Thermophoretic enrichment of vacancies in a hot filament

A current heats the core of an oxide filament more than its rim. Oxygen vacancies then move down their own concentration gradient and also respond to the temperature gradient. This guide derives the steady vacancy distribution and the condition under which the core is enriched. At each "Predict" it pays to cover the lines below and answer first.

1. Premises and conventions

The filament is a cylinder of radius R with its axis along z. The distance from the axis is r, and J is the radial vacancy flux, positive outward. The vacancy concentration n is a number per volume, T is the absolute temperature, and k is the Boltzmann constant.

(a) Vacancies are conserved: none are created or destroyed, and none cross the wall r = R.
(b) Vacancies are dilute, so a jump is not blocked by another vacancy. All vacancy sites are equivalent apart from their temperature.
(c) The electric field E is axial and uniform, and nothing depends on z. Axial drift then has no radial component and no divergence. Any radial field from a redistribution of charge is set to zero.
(d) The temperature profile is held fixed in time, with T_h on the axis and T_c < T_h at the wall.
(e) A jump needs a total activation energy ε = ε₁ + ε₂ + ε₃. The share ε₁ is supplied at the temperature of the starting plane, ε₂ at that of the midpoint, and ε₃ at that of the landing plane. The three shares are constants.

2. From jumps to a flux law

Take two neighbouring lattice planes at x and x + λ, with temperatures T₁ and T₂ and midpoint temperature T_m. With an attempt rate ν, the jump rates are

Γ(1→2) = ν exp[−ε₁/(kT₁) − ε₂/(kT_m) − ε₃/(kT₂)]
Γ(2→1) = ν exp[−ε₁/(kT₂) − ε₂/(kT_m) − ε₃/(kT₁)].

A plane holds λn vacancies per area, so the net flux is

J = λ[n(x) Γ(1→2) − n(x+λ) Γ(2→1)].

Predict: if ε₁ = ε₃, does the temperature difference bias the jumps?

It does not. Exchanging T₁ and T₂ then leaves the rates unchanged, so they are equal. A bias needs ε₁ ≠ ε₃.

To find its size, expand about the midpoint. Write Γ = ν exp[−ε/(kT)] and let a prime denote d/dx. Since (1/T)′ = −T′/T², to first order in λ

Γ(1→2) = Γ[1 − (λ/2)(ε₁ − ε₃) T′/(kT²)]
Γ(2→1) = Γ[1 + (λ/2)(ε₁ − ε₃) T′/(kT²)]
n(x) = n − (λ/2)n′, n(x+λ) = n + (λ/2)n′.

Insert these and keep terms up to λ²:

J = −λ²Γ[n′ + n(ε₁ − ε₃) T′/(kT²)].

Define D = λ²Γ and the heat of transport Q = ε₁ − ε₃. With equal jump lengths and rates along two perpendicular directions of the cross-section, each component obeys this law, and the vector form is

J = −D[∇n + n Q/(kT²) ∇T].

This fixes the sign convention. For uniform n, a positive Q drives vacancies towards the cold side, and a negative Q drives them towards the hot side.

3. Why the steady flux vanishes

In the cylinder, conservation reads

∂n/∂t = −(1/r) ∂(rJ)/∂r.

Predict: a steady state requires only that ∂n/∂t = 0. Could a constant circulation of vacancies survive in the radial direction?

Setting ∂n/∂t = 0 gives rJ = C, with C independent of r. The wall passes no vacancies, so J(R) = 0 and C = 0. Hence J = 0 at every radius.

4. Integrating the zero-flux condition

Because D > 0, the bracket in the flux law must vanish:

dn/dr = −n Q/(kT²) dT/dr.

Predict: D depends strongly on temperature through exp[−ε/(kT)]. Where will this dependence appear in the steady profile?

It does not appear. D multiplies both the diffusive and the thermal term, and it has just cancelled. What remains is Q, the difference between two shares of the activation energy.

Divide by n and use d(1/T)/dr = −(1/T²) dT/dr:

d(ln n)/dr = (Q/k) d(1/T)/dr.

With Q constant, both sides are total derivatives. Integrating from the wall to the axis gives

ln(n_h/n_c) = (Q/k)(1/T_h − 1/T_c),

and therefore

n_h/n_c = exp[(Q/k)(1/T_h − 1/T_c)].

Here n_h and n_c are the concentrations on the axis and at the wall. The shape of T(r) between these points has dropped out.

The jump model confirms this without an expansion in λ. Zero net flux between two planes requires

n₂/n₁ = Γ(1→2)/Γ(2→1) = exp[(ε₁ − ε₃)(1/(kT₂) − 1/(kT₁))].

Multiplying such ratios along a chain of planes cancels every intermediate temperature and leaves the same end-to-end formula.

5. Reading the sign

Predict: which sign of Q makes the hot core rich in vacancies?

Put the temperatures over a common denominator:

ln(n_h/n_c) = −Q(T_h − T_c)/(k T_h T_c).

Every factor apart from −Q is positive. Thus n_h > n_c if and only if Q < 0. For Q = 0 the steady concentration is uniform despite the temperature difference, and for Q > 0 the core is depleted.

The jump model gives this condition a concrete meaning: Q < 0 means ε₃ > ε₁, so the landing plane supplies more of the activation energy than the starting plane. Two limiting cases show the contrast.

• All energy from the starting plane: Q = ε. Vacancies leave hot planes at a higher rate than cold ones, and n is proportional to 1/D in the steady state.

• All energy from the landing plane: Q = −ε. Jumps into hot planes are favoured, and n is proportional to D in the steady state.

Fast diffusion in the core therefore does not by itself decide whether vacancies gather there.

6. Does the filament move towards this state?

The zero-flux state is useful only if other distributions evolve towards it. Define

w = exp[Q/(kT)] and g = n/w.

Predict: what does g look like in the zero-flux state?

It is uniform, because n is then proportional to w. Since dw/dr = −w Q/(kT²) dT/dr, substituting n = wg into the flux law cancels the thermal term:

J = −D w ∂g/∂r.

Now follow the quantity

L = ½ ∫₀ᴿ w g² r dr.

The weight w is fixed in time, so w ∂g/∂t = ∂n/∂t. Using conservation and then integrating by parts,

dL/dt = −∫₀ᴿ g ∂(rJ)/∂r dr
= ∫₀ᴿ rJ ∂g/∂r dr
= −∫₀ᴿ D w (∂g/∂r)² r dr.

The boundary term vanishes because r = 0 on the axis and J = 0 at the wall. The last integrand is never negative, so L falls as long as g varies with r. It stops falling when g is uniform, which is the state found in section 4.

7. How far does the core rise above the starting level?

The ratio n_h/n_c compares core with rim. It does not say how much the core has gained relative to its starting concentration. Suppose the vacancies were initially uniform at concentration n̄. Their conserved number then keeps the area average equal to n̄.

Predict: is n_h/n̄ larger or smaller than n_h/n_c when Q < 0?

It is smaller. For Q < 0, n increases with T, so the rim has the lowest concentration and n̄ > n_c. Finding the value of n_h/n̄ requires the temperature profile.

Add one premise: the Joule power density p and the thermal conductivity κ are uniform, and heat leaves radially through the wall. The steady heat equation is

(1/r) d/dr(r dT/dr) = −p/κ.

One integration gives r dT/dr = −pr²/(2κ), where the integration constant is zero because dT/dr is finite on the axis. A second integration with T(R) = T_c gives

T(r) = T_c + p(R² − r²)/(4κ),
T_h − T_c = pR²/(4κ).

For an ohmic filament of conductivity σ, p = σE². Reversing the voltage leaves p, T(r) and the steady vacancy profile unchanged. In this model the radial enrichment is therefore unipolar.

Next, let s = r²/R². Equal steps in s enclose equal areas, and T = T_h − (T_h − T_c)s is linear in s. The area average is thus an average over temperature:

n̄ = ∫₀¹ n ds = [1/(T_h − T_c)] ∫ n dT, taken from T_c to T_h.

Write q = Q/k and n = A exp(q/T), where A is a constant. For q ≠ 0 an antiderivative of exp(q/T) is

F(T) = T exp(q/T) − q Ei(q/T),

where Ei is the exponential integral, with derivative dEi(y)/dy = exp(y)/y. To check it, differentiate: the first term of F gives exp(q/T) − (q/T)exp(q/T), and the second gives +(q/T)exp(q/T). Their sum is exp(q/T).

Dividing n_h = A exp(q/T_h) by the average removes A:

n_h/n̄ = (T_h − T_c) exp(q/T_h) / [F(T_h) − F(T_c)].

The rim value n_c/n̄ follows by replacing exp(q/T_h) in the numerator with exp(q/T_c). Neither result contains R, p or κ separately, because these enter through T_h − T_c.

8. Numerical illustration: a TiO₂ unipolar cell during set

Consider a model TiO₂ filament whose set pulse holds the axis at 900 K and the wall at 400 K until the vacancy profile is steady. The heat of transport is assumed to be Q = −0.10 eV, and the initial uniform vacancy concentration is assumed to be n̄ = 10²⁰ cm⁻³. The enrichment below is the model's result for these assumed parameters.

Predict: Q is negative. Should the exponent be positive or negative?

The difference 1/T_h − 1/T_c is also negative, so the exponent is positive:

(Q/k)(1/T_h − 1/T_c) = 1.61
n_h/n_c = 5.01.

The core-to-rim ratio is therefore 5.01. Reversing the sign of Q at the same magnitude would give 0.200, a depleted core.

Conservation then sets the two levels:

n_h/n̄ = 1.65, so n_h = 1.65 × 10²⁰ cm⁻³
n_c/n̄ = 0.330, so n_c = 3.30 × 10¹⁹ cm⁻³.

The core gains vacancies at the expense of the rim, and its gain over the starting level is smaller than the core-to-rim ratio.

The steady vacancy concentration relative to its starting level, n/n̄, is plotted against r/R for Q = −0.10 eV and for the opposite sign at the same magnitude, with the parabolic temperature profile of section 7 held at 900 K on the axis and 400 K at the wall. For negative Q the concentration falls from an enriched core to a depleted rim, crossing the starting level in between. For positive Q it rises outward instead, and the rim is enriched.

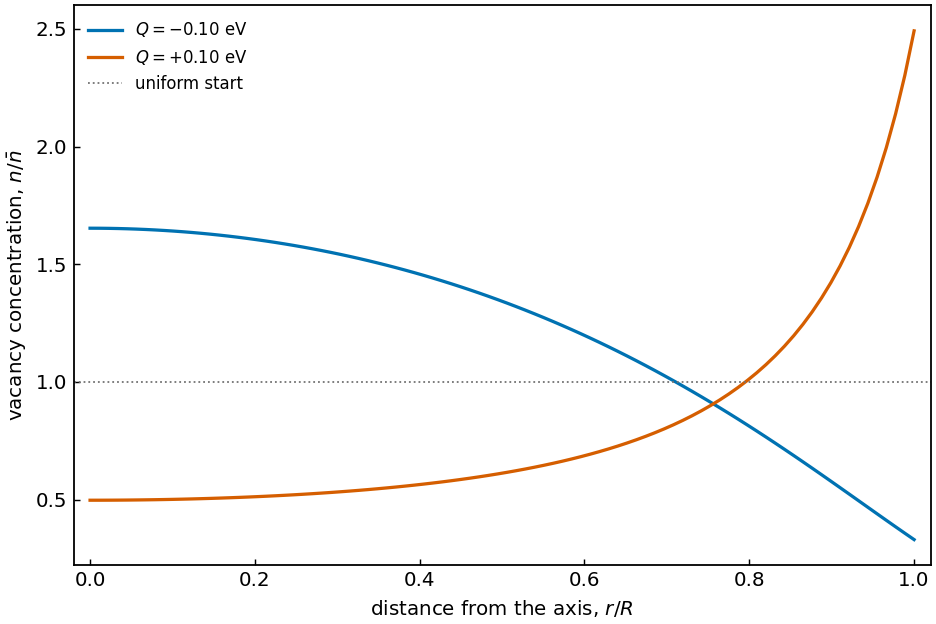

To check the dilute premise, take the filament lattice to be rutile, with the compiled values a = 4.59308 Å and c = 2.95889 Å at 295 K (Burdett 1987). The model keeps this cell size at all temperatures. The tetragonal cell volume is a²c = 62.4 Å³, so the core contains n_h a²c = 0.0103 vacancies per unit cell. This is fewer than one vacancy for every 20 cells, in keeping with the dilute premise.